\section*{Oxygen atoms under a vacuum-ultraviolet lamp}

A lamp window and a silicon wafer face each other across a gap $h$ filled with O$_2$. The coordinate $z$ runs from the window, $z=0$, to the wafer, $z=h$. The quantity sought is $J$, the number of O atoms that reach the wafer per unit area and time, counted positive towards the wafer.

The model rests on these premises:
\begin{itemize}
\item The state is steady and depends on $z$ alone, and the gas has no flow along $z$.
\item A photon flux $I$ (photons per area and time) enters the gas at $z=0$ and crosses it once, without reflection at the wafer.
\item The O$_2$ density is uniform, and its absorption coefficient $a$ is defined to base $e$.
\item Each absorbed photon splits one molecule into two O atoms, which are treated as one species with diffusion coefficient $D$.
\item An atom in the gas is lost at a first-order rate $k$.
\item The window consumes no atoms; the wafer absorbs every atom that arrives.
\end{itemize}

\subsection*{Problem 1. Where are the atoms made?}

Find the number $S(z)$ of O atoms created per volume and time, and the total created per unit window area.

\textbf{Predict first.} Is the source strongest at the window, in mid-gap or at the wafer?

\textbf{Solution.} The photon flux falls as $Ie^{-az}$ by the Beer--Lambert law. The photons absorbed per volume and time are minus its derivative, $aIe^{-az}$. Two atoms per photon give
\begin{equation}
S(z)=2aI\,e^{-az}.
\end{equation}
The source is therefore strongest at the window, the far side from the wafer. Its integral over the gap is
\begin{equation}
G=\int_0^h S\,dz=2I\left(1-e^{-ah}\right).
\end{equation}
Since atoms reach the wafer from this source alone, $J\le G$.

\subsection*{Problem 2. What governs the atom density?}

Write the steady balance for the density $n(z)$, with its boundary conditions.

\textbf{Predict first.} Which surface fixes the value of $n$, and which fixes its slope?

\textbf{Solution.} Fick's law gives the flux $-D\,n'$ along $z$. In a thin slice, the net diffusive inflow per volume, $Dn''$, plus creation equals loss:
\begin{equation}
D\,n''-k\,n+S=0 .
\end{equation}
Dividing the loss rate by $D$ defines the inverse diffusion length $b$:
\begin{equation}
b^2=\frac{k}{D}.
\end{equation}
A window that consumes nothing has zero flux, which fixes the slope. A perfectly absorbing wafer fixes the value:
\begin{equation}
n'(0)=0,\qquad n(h)=0,\qquad J=-D\,n'(h).
\end{equation}

\subsection*{Problem 3. What fraction reaches the wafer?}

Find a weight $p(z)$ such that $J=\int_0^h S\,p\,dz$, without first solving for $n$.

\textbf{Predict first.} What should $p$ equal at the wafer, and what slope should it have at the window?

\textbf{Solution.} Multiply the balance by a function $p$ and integrate over the gap. Two integrations by parts move the derivatives from $n$ to $p$:
\begin{equation}
D\Big[p\,n'-p'\,n\Big]_0^h+\int_0^h n\left(D\,p''-k\,p\right)dz+\int_0^h S\,p\,dz=0 .
\end{equation}
Choose $p$ so that the middle integral vanishes and the boundary term reduces to $-J$:
\begin{equation}
p''=b^2p,\qquad p'(0)=0,\qquad p(h)=1 .
\end{equation}
The slope condition selects the hyperbolic cosine, and the value at $h$ sets its scale:
\begin{equation}
p(z)=\frac{\cosh bz}{\cosh bh}.
\end{equation}
At $z=h$ the bracket is $n'(h)$, because $p(h)=1$ and $n(h)=0$. At $z=0$ it is zero, because both slopes vanish. Hence
\begin{equation}
J=\int_0^h S(z)\,\frac{\cosh bz}{\cosh bh}\,dz .
\end{equation}
For a source concentrated in a thin sheet at $z$, this formula gives $J$ as $p(z)$ times the atoms made there. So $p(z)$ is the fraction of atoms born at $z$ that reach the wafer.

\subsection*{Problem 4. What is the flux in closed form?}

Insert the source of Problem 1 and carry out the integral for $a\ne b$. Then treat $a=b$.

\textbf{Predict first.} The denominator will contain $a^2-b^2$. Does the flux diverge at $a=b$?

\textbf{Solution.} Differentiate a trial function of the same kind as the integrand:
\begin{equation}
\frac{d}{dz}\left[e^{-az}(a\cosh bz+b\sinh bz)\right]=-(a^2-b^2)\,e^{-az}\cosh bz .
\end{equation}
The terms in $\sinh bz$ have cancelled. Integration from $0$ to $h$ gives
\begin{equation}
\int_0^h e^{-az}\cosh bz\,dz=\frac{a-e^{-ah}(a\cosh bh+b\sinh bh)}{a^2-b^2}.
\end{equation}
Multiplication by $2aI/\cosh bh$ yields the flux to the wafer:
\begin{equation}
\boxed{\,J=\frac{2aI\left[a-e^{-ah}\left(a\cosh bh+b\sinh bh\right)\right]}{(a^2-b^2)\cosh bh}\,}
\end{equation}
At $a=b$ the integrand is $e^{-bz}\cosh bz=\tfrac12(1+e^{-2bz})$, whose integral is finite. The flux is then
\begin{equation}
J=\frac{I}{\cosh bh}\left[bh+\frac{1-e^{-2bh}}{2}\right]\qquad(a=b),
\end{equation}
so the zero of the denominator is matched by a zero of the numerator.

\subsection*{Problem 5. Does the density give the same flux?}

Solve the balance directly for $a\neq b$ and recover $J$ from the slope at the wafer.

\textbf{Predict first.} Which function of $z$ must be added to the hyperbolic functions to match the source?

\textbf{Solution.} The added function is $e^{-az}$. Inserting $Ce^{-az}$ in the balance gives $C=-K$, where
\begin{equation}
K=\frac{2aI}{D(a^2-b^2)} .
\end{equation}
The condition $n'(0)=0$ fixes the coefficient of $\sinh bz$ as $-Ka/b$. The condition $n(h)=0$ then fixes that of $\cosh bz$:
\begin{equation}
n(z)=K\left[\left(e^{-ah}+\frac ab\sinh bh\right)\frac{\cosh bz}{\cosh bh}-\frac ab\sinh bz-e^{-az}\right].
\end{equation}
Its slope at the wafer gives
\begin{equation}
-D\,n'(h)=DK\left[a\cosh bh-a\,\frac{\sinh^2 bh}{\cosh bh}-b\,e^{-ah}\frac{\sinh bh}{\cosh bh}-a\,e^{-ah}\right].
\end{equation}
With $\cosh^2 bh-\sinh^2 bh=1$, the first two terms combine to $a/\cosh bh$, and the boxed flux follows.

\subsection*{Problem 6. What happens at weak and at strong loss?}

Find $J$ for $b\to0$, and for $b>a$ with $(b-a)h\to\infty$.

\textbf{Predict first.} In the second case, does the wafer sample the light at the window or the light that has crossed the gap?

\textbf{Solution.} For $b\to0$ the fraction $p$ becomes 1 everywhere, so every atom arrives:
\begin{equation}
J\to 2I\left(1-e^{-ah}\right)=G .
\end{equation}
For strong loss, write the hyperbolic cosine under the integral as exponentials:
\begin{equation}
J=\frac{aI}{\cosh bh}\left[\frac{e^{(b-a)h}-1}{b-a}+\frac{1-e^{-(a+b)h}}{a+b}\right].
\end{equation}
As $(b-a)h\to\infty$, the growing exponential dominates the bracket and $\cosh bh\to\tfrac12e^{bh}$. This leaves
\begin{equation}
J\simeq\frac{2aI\,e^{-ah}}{b-a}.
\end{equation}
The factor $Ie^{-ah}$ is the photon flux that has crossed the gap, so the wafer samples the light next to its own surface. In this limit an atom made at a distance $s$ from the wafer arrives with probability $e^{-bs}$, while the source there is $2aIe^{-ah}e^{as}$. The share of $J$ that comes from within $s$ is therefore
\begin{equation}
f(s)=1-e^{-(b-a)s}.
\end{equation}

\subsection*{Problem 7. A 172 nm lamp over a 2 mm gap}

Apply the result to O$_2$ at 1 atm. The model uses these assumed parameters:
\begin{itemize}
\item gas temperature $T$: 300 K;
\item lamp irradiance entering the gas: 10 mW\,cm$^{-2}$;
\item absorption cross-section $\sigma$ of O$_2$: 5 × 10⁻¹⁹ cm$^2$;
\item diffusion coefficient $D$: 0.3 cm$^2$\,s$^{-1}$;
\item three-body coefficient $k_3$: 6 × 10⁻³⁴ cm$^6$\,s$^{-1}$.
\end{itemize}
The loss reaction is $\mathrm{O}+2\,\mathrm{O_2}\to\mathrm{O_3}+\mathrm{O_2}$, with rate $k_3N^2n$ at O$_2$ density $N$. The ozone is assumed neither to absorb the light nor to consume or release atoms.

\textbf{Predict first.} Is the diffusion length longer or shorter than the gap? Which form of the flux will then serve?

\textbf{Solution.} The ideal-gas law and the definitions of the coefficients give
\begin{equation}
N=\frac{p}{k_{\mathrm B}T},\qquad a=\sigma N,\qquad k=k_3N^2,\qquad b=\sqrt{\frac{k_3N^2}{D}} .
\end{equation}
Here $p$ is the gas pressure. The density is 2.45 × 10¹⁹ cm$^{-3}$, so $a$ is 12.2 cm$^{-1}$ and $ah$ is 2.45. The loss rate is 3.59 × 10⁵ s$^{-1}$, so the diffusion length $1/b$ is 9.14 $\mu$m. It is shorter than the gap, and $(b-a)h$ is 216.

A photon of wavelength $\lambda$ carries the energy $h_{\mathrm P}c/\lambda$, with $h_{\mathrm P}$ the Planck constant; here it is 7.21 eV. Dividing the irradiance by this energy gives the photon flux $I$, 8.66 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The boxed formula then yields
\begin{center}
$J$ = 1.70 × 10¹³ atoms cm$^{-2}$\,s$^{-1}$.
\end{center}
The strong-loss form of Problem 6 gives the same value to the figures printed. Per photon entering the gas, 0.00196 atoms reach the wafer. Of all atoms created in the gap, the fraction that arrives is $J/G$, or 0.00107.

\textbf{Predict the last step.} From how deep in the gas do the arriving atoms come, and what does halving the gap do to $J$?

Setting $s=3/b$ in $f(s)$ shows that 94.9 per cent of the arriving atoms are born within three diffusion lengths of the wafer, a layer 27.4 $\mu$m thick. Halving the gap leaves $a$ and $b$ unchanged but brings more light to this layer. The strong-loss form predicts a gain
\begin{equation}
\frac{J(h/2)}{J(h)}=e^{ah/2},
\end{equation}
which is 3.40 here. These fluxes belong to the model with its assumed parameters. In it, the wafer is fed by the light that survives the gap and is absorbed within a few diffusion lengths of the surface.

As the gap widens, the flux to the wafer first rises with the number of atoms created, then leaves that curve near the diffusion length, passes a maximum and falls along the strong-loss form. The plot shows $J$ from the boxed formula, $G$ and the strong-loss form against $h$, with the pressure held at 1 atm and the lamp and the assumed parameters as above.

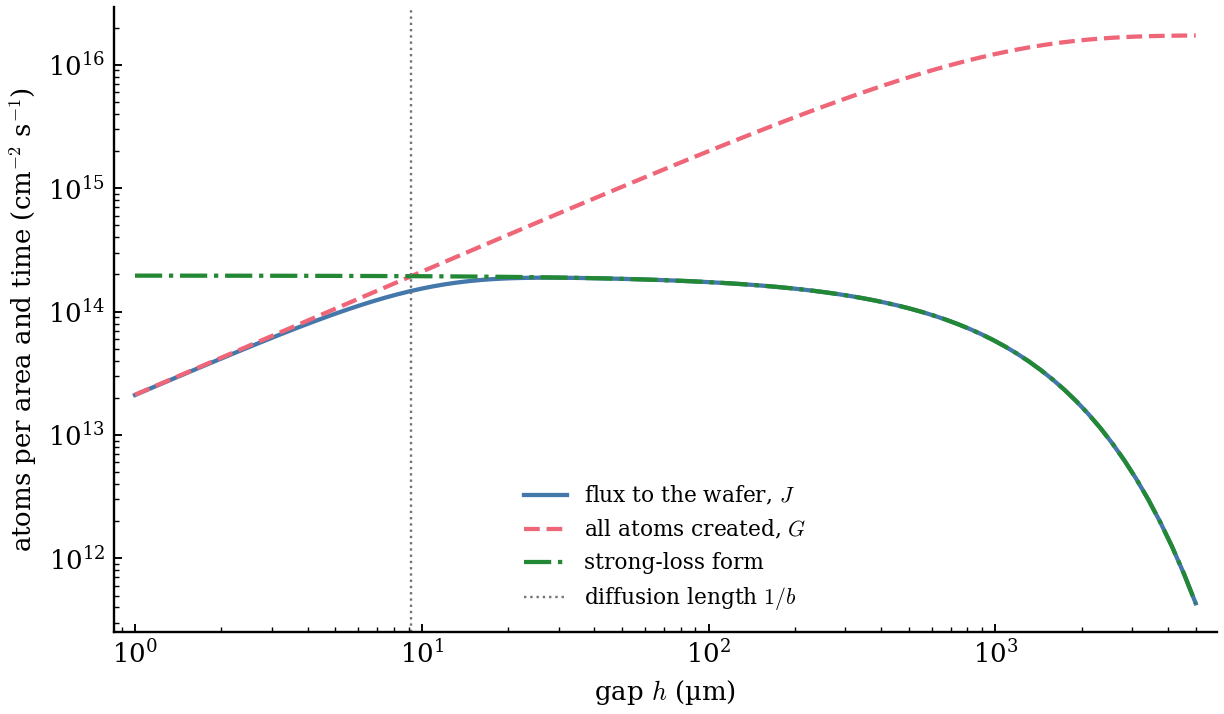

